## Oxygen-potential window for an oxide–silicon contact without an interlayer

**Result.** Silicon and an oxide MO₂ coexist stably, without MSi₂, SiO₂ or MSiO₄, if and only if

$$\mu_-<\mu_{\mathrm O}<\mu_+,\qquad \mu_-=\frac{G_{\mathrm{MO_2}}-G_{\mathrm{MSi_2}}}{2},\qquad \mu_+=\min\left\{\frac{G_{\mathrm{SiO_2}}}{2},\ \frac{G_{\mathrm{MSiO_4}}-G_{\mathrm{MO_2}}}{2}\right\}.\tag{1}$$

If the interval is empty, no such contact is stable. Each $G$ is a molar Gibbs energy of formation from the elements at temperature $T$. The potential $\mu_{\mathrm O}$, per mole of O atoms, is measured from half the molar Gibbs energy of O₂ at $T$ and standard pressure $p^\circ$. The premises are equilibrium with an oxygen reservoir, stoichiometric bulk solids, no interface or strain energies, and no other solid phases.

### Problem

A model of ZrO₂ on Si, with M in the place of Zr, is held at $T$ = 1000 K, with $p^\circ$ = 100 kPa. Its formation energies are assumed round values, so all numerical results belong to the model.

| Phase | Assumed $G$ (kJ/mol) |
|---|---|
| MO₂ | −910 |
| MSi₂ | −150 |
| SiO₂ | −730 |
| MSiO₄ | −1650 |

Find (a) the window of $\mu_{\mathrm O}$, (b) the equivalent pressures of ideal O₂ gas, and (c) the silicide formation energy at which the window closes.

### Solution

**Derivation.** With fixed amounts $N_{\mathrm M}$ and $N_{\mathrm{Si}}$, equilibrium minimises $\Phi=\sum_i n_iG_i-\mu_{\mathrm O}N_{\mathrm O}$, where $n_i\ge0$ is the amount of phase $i$ and $N_{\mathrm O}$ is the oxygen in the solids. For a phase $\mathrm M_a\mathrm{Si}_b\mathrm O_c$ define

$$\omega=G-a\mu_{\mathrm M}-b\mu_{\mathrm{Si}}-c\mu_{\mathrm O}.$$

Then $\Phi=\sum_i n_i\omega_i+\mu_{\mathrm M}N_{\mathrm M}+\mu_{\mathrm{Si}}N_{\mathrm{Si}}$, and the last two terms are constant. Setting $\omega=0$ for Si and MO₂ fixes $\mu_{\mathrm{Si}}=0$ and $\mu_{\mathrm M}=G_{\mathrm{MO_2}}-2\mu_{\mathrm O}$. The competing phases have

$$\begin{aligned}
\omega_{\mathrm{MSi_2}}&=G_{\mathrm{MSi_2}}-G_{\mathrm{MO_2}}+2\mu_{\mathrm O},\\
\omega_{\mathrm{SiO_2}}&=G_{\mathrm{SiO_2}}-2\mu_{\mathrm O},\\
\omega_{\mathrm{MSiO_4}}&=G_{\mathrm{MSiO_4}}-G_{\mathrm{MO_2}}-2\mu_{\mathrm O}.
\end{aligned}$$

Each can form from Si and MO₂ by exchanging oxygen with the reservoir, which changes $\Phi$ by $n_i\omega_i$. The contact is therefore stable, meaning a strict minimum of $\Phi$, if and only if all three $\omega_i$ are positive. The first inequality gives $\mu_-$ and the other two give $\mu_+$, proving (1).

**(a)** The three bounds are:

- Silicide, lower: ½[(−910) − (−150)] kJ/mol = −380 kJ/mol.
- Silica, upper: ½(−730) kJ/mol = −365 kJ/mol.
- Silicate, upper: ½[(−1650) − (−910)] kJ/mol = −370 kJ/mol.

The silicate sets the smaller upper bound, so the window is

**−380 kJ/mol < $\mu_{\mathrm O}$ < −370 kJ/mol.**

Its width is 10 kJ/mol, or 0.104 eV per oxygen atom.

**(b)** For ideal O₂, with gas constant $R$,

$$\mu_{\mathrm O}=\tfrac12RT\ln\frac{p}{p^\circ},\qquad p_\pm=p^\circ\exp\frac{2\mu_\pm}{RT}.$$

With $RT$ = 8.314 kJ/mol, the limits are $p_-$ = 2.0 × 10⁻³⁵ Pa and $p_+$ = 2.2 × 10⁻³⁴ Pa. Their ratio is 11.1.

**(c)** Subtracting the bounds in (1) gives $\mu_+-\mu_-=\tfrac12\min\{\Delta G_1,\Delta G_2\}$, where the reaction Gibbs energies belong to

$$\mathrm{MO_2+3\,Si\to MSi_2+SiO_2}\quad(\Delta G_1),$$

$$\mathrm{2\,MO_2+3\,Si\to MSi_2+MSiO_4}\quad(\Delta G_2).$$

Here $\Delta G_1$ = 30 kJ/mol and $\Delta G_2$ = 20 kJ/mol. Lowering $G_{\mathrm{MSi_2}}$ with the other data fixed reduces both equally, so $\Delta G_2$ vanishes first. The window closes at

$G_{\mathrm{MSi_2}}=2G_{\mathrm{MO_2}}-G_{\mathrm{MSiO_4}}$ = **−170 kJ/mol**.

Below this value the second reaction lowers $\Phi$. Since it exchanges no oxygen with the reservoir, no choice of $\mu_{\mathrm O}$ stabilises the contact.

The closing of the window in (c) appears when the three bounds of (a) are plotted against $G_{\mathrm{MSi_2}}$, with the other formation energies fixed at their assumed values for $T$ = 1000 K. The contact is stable only in the wedge above the sloping silicide line and below the horizontal silicate line; the silica bound lies higher and never limits it. The wedge is 10 kJ/mol wide in $\mu_{\mathrm O}$ at the assumed $G_{\mathrm{MSi_2}}$ = −150 kJ/mol and narrows to zero at −170 kJ/mol.

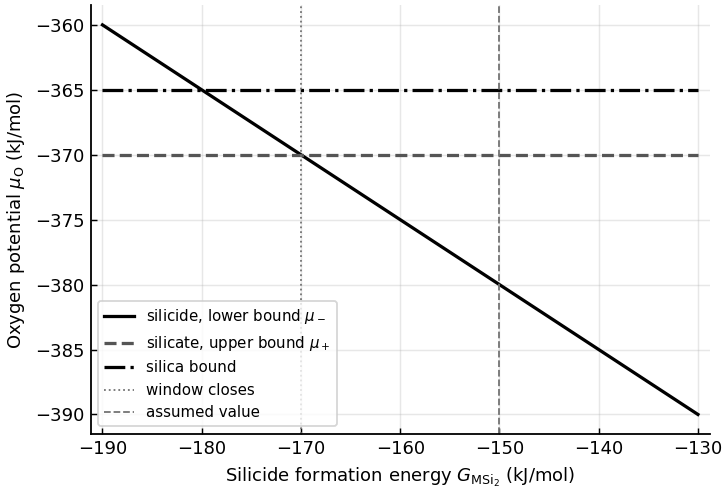

